# Angular magnetoresistance of a spin valve with a complex mixing conductance

**Lecturer:** Take two identical half-metallic Heusler contacts on an Ag spacer. In the model, the spacer is a uniform node without spin flips or an applied field. The ferromagnets are reservoirs at voltages $\phi_1=V/2$ and $\phi_2=-V/2$, without spin accumulation of their own, and they transmit no transverse spin. The response is linear.

The node has the matrix potential $\hat f=\phi+\mathbf s\cdot\boldsymbol\sigma$. With $u_{\uparrow,\downarrow}=(1\pm\mathbf m_i\cdot\boldsymbol\sigma)/2$, the matrix current from contact $i$ into the node is

$$\hat I_i=G_\uparrow u_\uparrow(\phi_i-\hat f)u_\uparrow+G_\downarrow u_\downarrow(\phi_i-\hat f)u_\downarrow-G_{\rm mix}u_\uparrow\hat f u_\downarrow-G_{\rm mix}^*u_\downarrow\hat f u_\uparrow .$$

Define $G=G_\uparrow+G_\downarrow$, $P=(G_\uparrow-G_\downarrow)/G$ and $h=2G_{\rm mix}/G=h_r+ih_i$, with $h_r>0$. The charge current $I_i=\mathrm{Tr}\,\hat I_i$ and the spin current $\mathbf J_i=\mathrm{Tr}\,\boldsymbol\sigma\hat I_i$ are

$$I_i=G[\phi_i-\phi-P\,\mathbf m_i\cdot\mathbf s],$$

$$\mathbf J_i=G\{[P(\phi_i-\phi)-\mathbf m_i\cdot\mathbf s]\mathbf m_i-h_r\,\mathbf m_i\times(\mathbf s\times\mathbf m_i)+h_i\,\mathbf m_i\times\mathbf s\}.$$

Both are in units of charge current. The node requires $I_1+I_2=0$ and $\mathbf J_1+\mathbf J_2=0$.

Let $\theta$ be the angle between the magnetisations, $S=\sin(\theta/2)$, $C=\cos(\theta/2)$ and $T=\tan^2(\theta/2)$. Choose $\mathbf m_1=(S,0,C)$ and $\mathbf m_2=(-S,0,C)$, so that $y$ is normal to both. Take $0<\theta<\pi$, with the end points as limits.

## Wrong attempt: the normal spin component is dropped

**Student:** The spin source is $GP(V/2)(\mathbf m_1-\mathbf m_2)=GPVS\,\hat{\mathbf x}$. It lies in the plane of the magnetisations, so I set

$$s_y=0\qquad\text{(wrong)}.$$

The charge balance and the $z$ balance are

$$\phi+PC\,s_z=0,\qquad PC\,\phi+(C^2+h_rS^2)s_z=0 .$$

Their determinant is $(1-P^2)C^2+h_rS^2>0$, so $\phi=s_z=0$. The $x$ balance then gives

$$s_x=\frac{PVS}{2(S^2+h_rC^2)}\qquad\text{(wrong)}.$$

With $I_1=G(V/2-PS\,s_x)$, the conductance $\mathcal G=I_1/V$ is

$$\mathcal G_{\rm wrong}(\theta)=\frac G2\left[1-P^2\frac{T}{T+h_r}\right]\qquad\text{(wrong)}.$$

## The symptom

**Student:** I don't see what could be wrong. My formula gives $G/2$ for parallel and $(1-P^2)G/2$ for antiparallel magnetisations. Two independent spin channels, each with its two contacts in series, give the same values.

**Lecturer:** Check the balance you did not use. With your $\mathbf s=s_x\hat{\mathbf x}$, the total spin current into the node along $y$ is

$$J_{1y}+J_{2y}=2Gh_iC\,s_x .$$

For $h_i$, $P$ and $V$ different from zero, this does not vanish at any angle between the end points. Your node gains spin along $y$ in a steady state, although nothing in it can take up that spin. At $\theta=0$ the factor $s_x$ vanishes, and at $\theta=\pi$ the factor $C$ does. Your two checks therefore cannot detect the fault.

**Student:** Couldn't the residue be small?

**Lecturer:** A half-metallic contact has $G_\downarrow=0$, hence $P=1$. Your own solution then gives

$$\frac{J_{1y}+J_{2y}}{I_1}=\frac{2h_i}{h_r}\tan\frac\theta2 .$$

For the model contacts, take the assumed values $h_r=$ 1.5 and $h_i=$ 0.6. At $\theta=$ 120° the ratio is 1.39, so the unbalanced spin current exceeds the charge current.

## The faulty line

**Student:** The contacts are mirror images. One should rotate the spin towards $+y$ and the other towards $-y$.

**Lecturer:** Compute the two products: $\mathbf m_1\times\hat{\mathbf x}=C\hat{\mathbf y}$ and $\mathbf m_2\times\hat{\mathbf x}=C\hat{\mathbf y}$. They add. The faulty line is $s_y=0$: an in-plane source does not imply an in-plane accumulation, because $h_i$ turns $s_x$ into a current along $y$.

**Student:** Even so, $s_y$ is perpendicular to both magnetisations. It does not appear in $I_i$, so the conductance should not notice it.

**Lecturer:** It acts through $s_x$. We have $\mathbf m_{1,2}\times\hat{\mathbf y}=(-C,0,\pm S)$. The $z$ parts cancel in the sum, while the $x$ parts add to $-2C$. The component $s_y$ thus feeds back into the $x$ balance, and $s_x$ does appear in $I_i$.

## The mended derivation

**Lecturer:** Keep all three components. The charge and $z$ balances do not contain $s_y$, so $\phi=s_z=0$ still holds. The other two balances are

$$PVS=2(S^2+h_rC^2)s_x+2h_iC\,s_y,\qquad 0=2h_iC\,s_x-2h_r s_y .$$

**Student:** The second gives $s_y=(h_i/h_r)C\,s_x$. Inserted into the first, it yields

$$PVS=2\left[S^2+\left(h_r+\frac{h_i^2}{h_r}\right)C^2\right]s_x .$$

The bracketed sum is $h_r+h_i^2/h_r=|h|^2/h_r$.

**Lecturer:** Put this $s_x$ into $I_1=G(V/2-PS\,s_x)$ and divide numerator and denominator by $C^2$:

$$\boxed{\mathcal G(\theta)=\frac G2\left[1-P^2\frac{T}{T+|h|^2/h_r}\right]}$$

**Student:** Does the answer depend on the sign convention for $h_i$?

**Lecturer:** Reversing the sign of $h_i$ reverses $s_y$. The conductance contains $h_i^2$ and stays the same.

## The size of the error

**Lecturer:** For the half-metallic contacts, set $P=1$ and invert the conductance:

$$R(\theta)=\frac2G\left[1+\frac{h_r}{|h|^2}T\right],\qquad R_{\rm wrong}(\theta)=\frac2G\left[1+\frac{T}{h_r}\right].$$

The excess over the parallel resistance $R(0)=2/G$ is therefore overstated by the same factor at every angle between the end points:

$$\frac{R_{\rm wrong}(\theta)-R(0)}{R(\theta)-R(0)}=\frac{|h|^2}{h_r^2}=1+\left(\frac{h_i}{h_r}\right)^2 .$$

With the assumed $h$, the factor is 1.16, an error of 16 percent in the excess resistance. At 120° the model gives:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $R(\theta)/R(0)$ | 3 | 2.72 |
| $\mathcal G(\theta)/\mathcal G(0)$ | 0.333 | 0.367 |

**Student:** At which angle is my conductance furthest off?

**Lecturer:** Subtract the two formulas at $P=1$:

$$\frac{\mathcal G-\mathcal G_{\rm wrong}}{G/2}=\frac{|h|^2/h_r-h_r}{T+|h|^2/T+h_r+|h|^2/h_r}.$$

The denominator is smallest at $T=|h|$, which gives

$$\left.\frac{\mathcal G-\mathcal G_{\rm wrong}}{G/2}\right|_{\max}=\frac{|h|-h_r}{|h|+h_r}.$$

For the model contacts this occurs at $\theta=$ 104°. Your conductance is too low there by 3.71 percent of the parallel conductance.

Your conductance lies below the mended one at every angle between the end points, as the plot of $\mathcal G(\theta)/\mathcal G(0)$ shows for $P=1$ and $h_r=$ 1.5. Raising $h_i$ from 0.6 to 1.5 lifts the mended curve further, while yours does not respond to $h_i$. All the curves meet at the end points, where you made your two checks.

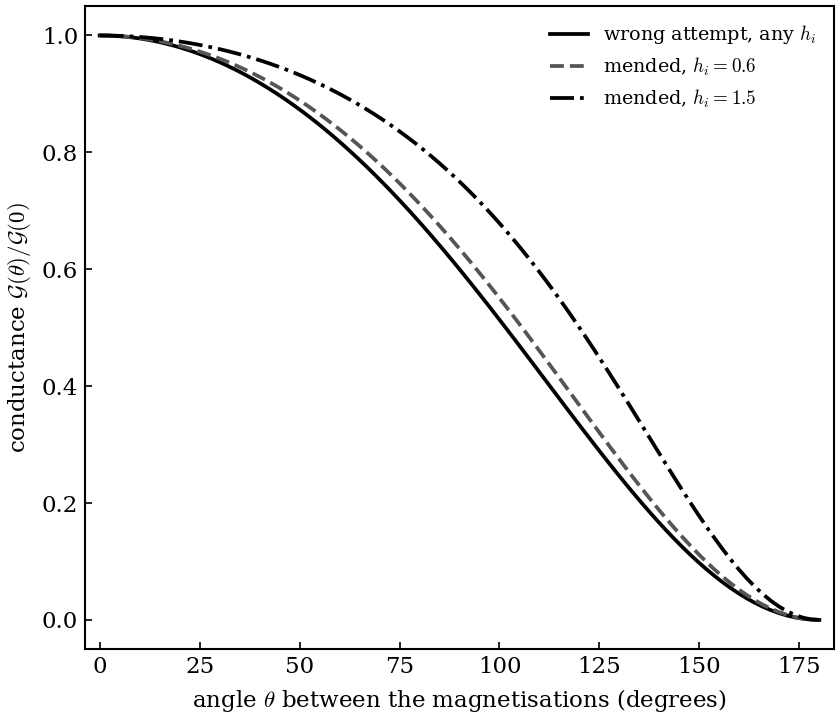

